Problem. The planar formula for the Eckart angle assumes that the nuclei move in the plane of the reference structure. Locate this assumption, derive the first correction for a tilted molecule, and evaluate it for distorted H₃⁺.

(a) The fit

Let r_k be the nuclear positions and a_k a reference structure in the xy plane, both measured from the centre of mass. Rotations are right-handed. The orthonormal body axes f_x, f_y are the columns of a 3×2 matrix f. The Eckart vectors F_α = Σ m_k a_kα r_k (α = x, y) are the columns of F, taken to have rank 2. With f a_k = a_kx f_x + a_ky f_y,

D = Σ m_k |r_k − f a_k|² = const − 2 tr(fᵀF).

Stationarity under rotations of f gives the Eckart condition f_x × F_x + f_y × F_y = 0, which F = fS satisfies for symmetric S. Choosing S positive definite gives

S = (FᵀF)^(1/2),  f = F(FᵀF)^(−1/2).  (1)

This minimises D: in the eigenbasis of S, any orthonormal pair g is seen to obey tr(gᵀfS) ≤ tr S.

(b) Where the assumption enters

If the nuclei lie in the xy plane with f_x × f_y along +z, then f is a rotation by γ about z, and tr(fᵀF) = A cos γ + B sin γ, with

A = Σ m_k a_k·r_k = F_xx + F_yy,
B = Σ m_k (a_k × r_k)_z = F_yx − F_xy.

Here F_βα is component β of F_α. The maximum lies at

γ₀ = arg(A + iB),  tan γ₀ = B/A.  (2)

The assumption has reduced three rotation angles to one.

(c) Dropping it

Define γ by taking f as the first two columns of R_z(γ)R_v(θ), where R_v tilts by 0 ≤ θ < π/2 about v = (−sin ψ, cos ψ, 0). Let u = (cos ψ, sin ψ, 0).

A and B involve the upper 2×2 block of F = fS. Projection onto the xy plane shortens u by cos θ and preserves v, so this block is R_z(γ)M, where M has the rows (S_uu cos θ, S_uv cos θ) and (S_uv, S_vv) in the basis u, v. A plane rotation of the basis changes neither trace nor antisymmetric part, and R_z(γ) multiplies A + iB by e^(iγ). Hence

A + iB = e^(iγ) [S_vv + S_uu cos θ + i(1 − cos θ)S_uv],

tan(γ − γ₀) = −(1 − cos θ)S_uv / (S_vv + S_uu cos θ).  (3)

Expanding gives the first correction:

γ − γ₀ = −θ² S_uv / (2 tr S) + O(θ⁴).  (4)

(d) H₃⁺

Three equal masses m on an equilateral triangle of circumradius ρ give Σ m a_k a_kᵀ = K·1 in the plane, with K = 3mρ²/2. Stretch the triangle by 1 + η along body x and 1 − η along body y, with 0 ≤ η < 1. Then S = K diag(1 + η, 1 − η), so

S_uu = K(1 + η cos 2ψ),  S_vv = K(1 − η cos 2ψ),  S_uv = −Kη sin 2ψ.

Both m and ρ cancel. With q = η tan²(θ/2), equations (3) and (4) become

tan(γ − γ₀) = q sin 2ψ / (1 − q cos 2ψ),  (5)

γ − γ₀ = (ηθ²/4) sin 2ψ + O(θ⁴),  (6)

with angles in radians. The correction vanishes for the undistorted triangle and for tilts about a principal axis of S.

For an assumed distortion η = 0.1 and ψ = π/4, the model gives these values of γ − γ₀:

θ = 5°: 0.01091° from (6), 0.01092° from (5)
θ = 20°: 0.1745° from (6), 0.1781° from (5)
θ = 60°: 1.571° from (6), 1.909° from (5)

The first correction falls short of the full one by 2.0 % at 20° and by 18 % at 60°.

Over ψ, expression (5) is extremal at cos 2ψ = q, so |γ − γ₀| ≤ arcsin q. Since q < η here, the planar formula errs by less than arcsin η = 5.74° for every tilt below π/2.

The plot below shows γ − γ₀ against the tilt θ for η = 0.1 and ψ = π/4, from the full result (5) and from the first correction (6). The two curves agree at small tilts, where the error of the planar formula grows as θ², and then (5) rises faster. As θ approaches π/2, (5) tends to arctan η = 5.71°, just under the bound arcsin η, while (6) reaches only 3.53°.

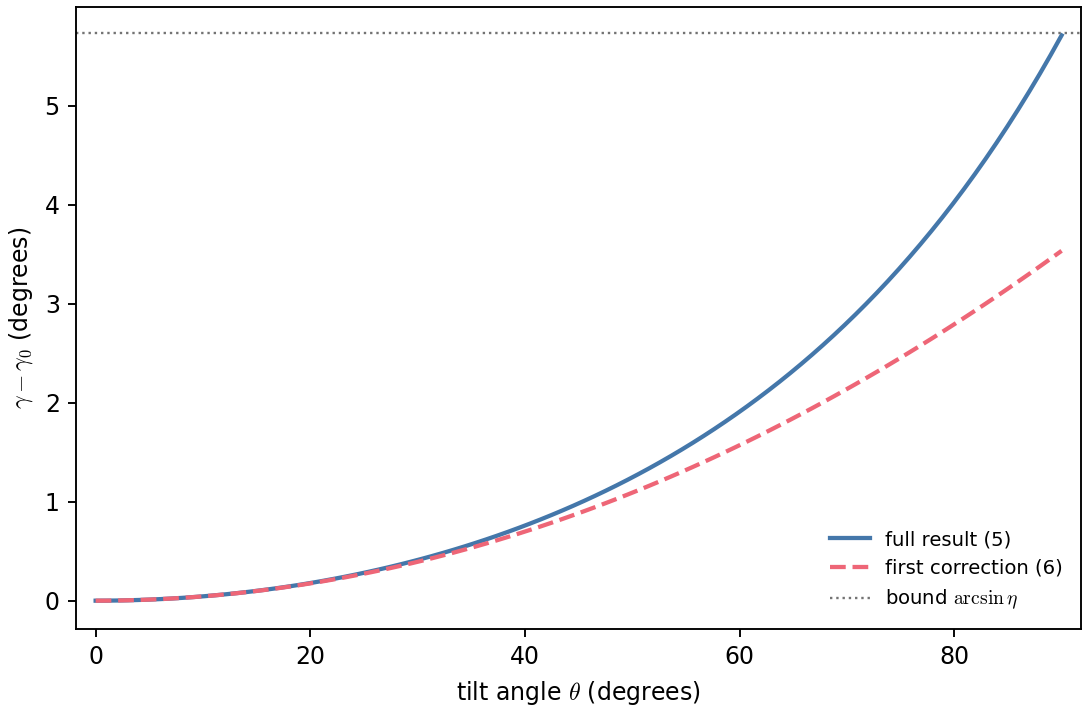

